## Appendix: Response of butted-field line width to leakage through the mask border

### Premises and conventions

Identical rectangular fields are exposed one after another on a full grid and butted without a gap. The mask is a chrome mask used at 248 nm. Around each field the illuminated area includes a dark border, which has width $b$ at wafer scale and runs around the corners. Blades block all light outside this border.

Let $r$ be the intensity sent to the wafer by the border, divided by the intensity sent by a large clear area. For the chrome mask, $r$ is the relative transmission, here 0.1 percent. For a reflecting mask, $r$ is the ratio of border reflectance to clear-area reflectance, and the derivation is the same.

All fields receive the same clear-field dose $D_0$. The resist responds to the sum of the doses, and other stray light is left out. Border images are taken as uniform, with sharp outer limits.

### Dose excess

Take a point inside a field, near its right and top edges. Set $h_x=1$ if its distance from the right edge is below $b$, and $h_x=0$ otherwise. Define $h_y$ in the same way for the top edge. The right neighbour contributes $h_x$ border exposures, the upper neighbour $h_y$, and the diagonal neighbour $h_xh_y$. The number of border exposures is therefore

$$n=h_x+h_y+h_xh_y=(1+h_x)(1+h_y)-1 .$$

The excess dose is $nrD_0$: zero in the interior, $rD_0$ near one edge, and $3rD_0$ in the corner square where both strips overlap.

### Line width

Let $I(x)$ be the field's own image, normalised to a large clear area and symmetric about the centre $x=0$ of a dark line. In positive resist the line remains where the total dose is below the threshold $D_{\rm th}=\tau D_0$. If $n$ is constant across the line, its width $w$ obeys

$$I(w/2)+nr=\tau .$$

Let $w_0$ be the width for $n=0$. With $I'(w_0/2)>0$, expansion to first order in $r$ gives

$$\Delta w=w-w_0=-\frac{2nr}{I'(w_0/2)} .$$

At equal $w_0$ and equal image slope, the corner thus loses three times as much width as the edge, to first order.

For numbers, take the model image

$$I(x)=A-B\cos\frac{2\pi x}{p},$$

with assumed period $p=$ 400 nm, mean $A=$ 0.4, amplitude $B=$ 0.35 and interior line width $w_0=$ 180 nm. Any transmission of the chrome within the pattern is contained in $A$ and $B$. With $\theta=\pi w_0/p$, the threshold is $\tau=A-B\cos\theta=$ 0.345. The width condition becomes

$$w=\frac{p}{\pi}\arccos\!\left(\cos\theta+\frac{nr}{B}\right),\qquad
\Delta w\simeq-\frac{nrp}{\pi B\sin\theta}.$$

The solved changes are −0.368 nm at an edge and −1.11 nm at a corner. Relative to the local dose $\tau D_0$ at the line edge, the corner excess is $3r/\tau=$ 0.869 percent. This is larger than $3r$ because $\tau<1$.

The next order of the arccosine gives the ratio of the two width changes:

$$\frac{\Delta w_{\rm corner}}{\Delta w_{\rm edge}}=3\left(1+\frac{r\cos\theta}{B\sin^2\theta}\right)+O(r^2).$$

The solved ratio is 3.0014. It lies above 3 because $w_0<p/2$ makes $\cos\theta$ positive.

### The question

The fields have an assumed size of 26 mm by 33 mm and an assumed border width of 1 mm. Starting from the conditions above, one condition is changed at a time. How does the width change at the top right corner respond, and what happens at the right edge away from the corners?

1. The border transmission rises to 0.2 percent, while the chrome within the pattern stays as it was.
2. The diagonal neighbour is left unexposed.
3. The columns of fields are moved apart by a gap of 1.5 mm, while the rows stay butted.
4. The image amplitude falls to an assumed $B=$ 0.25 at the same $A$. The common dose $D_0$ is reset so that the interior line keeps its width $w_0$.
5. The resist is replaced by a negative resist with the same threshold dose, and the width of its remaining line is evaluated.

### Prediction by reasoning

**Higher border transmission.** Each border exposure brings more dose, so the dark line narrows further. The image slope and the count $n$ are unchanged. To first order, both width changes grow by the factor 2, and their ratio stays at three.

**Missing diagonal neighbour.** The corner loses one of its three border exposures, so its excess falls from $3r$ to $2r$. The narrowing there shrinks to two thirds. The right edge away from the corners never received light from the diagonal field and does not respond.

**Gap between columns.** The gap exceeds $b$, so no border from the next column reaches the field. At the right edge the excess vanishes. The corner loses two contributions, because the diagonal neighbour belongs to the next column as well. The upper neighbour remains, and the corner narrowing falls to one third.

**Lower image amplitude.** The excess dose relative to $D_0$ is unchanged, but the image slope at the line edge is proportional to $B$ at fixed $\theta$. A shallower slope turns the same excess into a larger displacement. Both width changes grow by the factor 1.40 to first order.

**Negative resist.** The resist now remains where the dose exceeds the threshold, so its line has width $p-w$. The edges move exactly as before, but the line lies on their other side. The sign reverses and the size is kept: the remaining line widens, three times as much at the corner as at the edge to first order.

### Calculation

The first-order column uses the linear formula. The solved columns use the arccosine with the stated $n$, $r$ and $B$. For the negative resist the sign is reversed. All width changes are in nm and are measured from the interior width of the same resist line.

| Condition | $n$ at corner | Corner, first order | Corner, solved | Right edge, solved |
|---|---:|---:|---:|---:|
| Starting conditions | 3 | −1.10 | −1.11 | −0.368 |
| Higher border transmission | 3 | −2.21 | −2.21 | −0.737 |
| Missing diagonal neighbour | 2 | −0.737 | −0.737 | −0.368 |
| Gap between columns | 1 | −0.368 | −0.368 | 0 |
| Lower image amplitude | 3 | −1.55 | −1.55 | −0.516 |
| Negative resist | 3 | 1.10 | 1.11 | 0.368 |

In every row the first-order and solved corner values agree within 1 percent, which confirms the predicted signs and sizes for this model. The changes act through separate factors of $\Delta w=-2nr/I'(w_0/2)$: the border sets $r$, the field layout sets $n$, and the image sets the slope. The resist tone sets the sign of the change in the remaining line.

The separation into border transmission, exposure count and image slope is illustrated by the solved width change in positive resist, plotted against $r$ at fixed $p=$ 400 nm and $w_0=$ 180 nm, with $B=$ 0.35 for three curves and $B=$ 0.25 for the fourth. All curves start at zero and fall almost linearly, more steeply for each added border exposure and, at the corner, for the lower image amplitude.

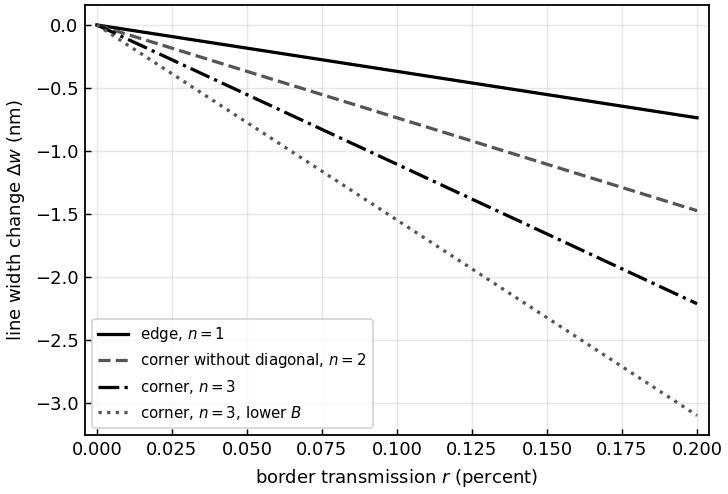

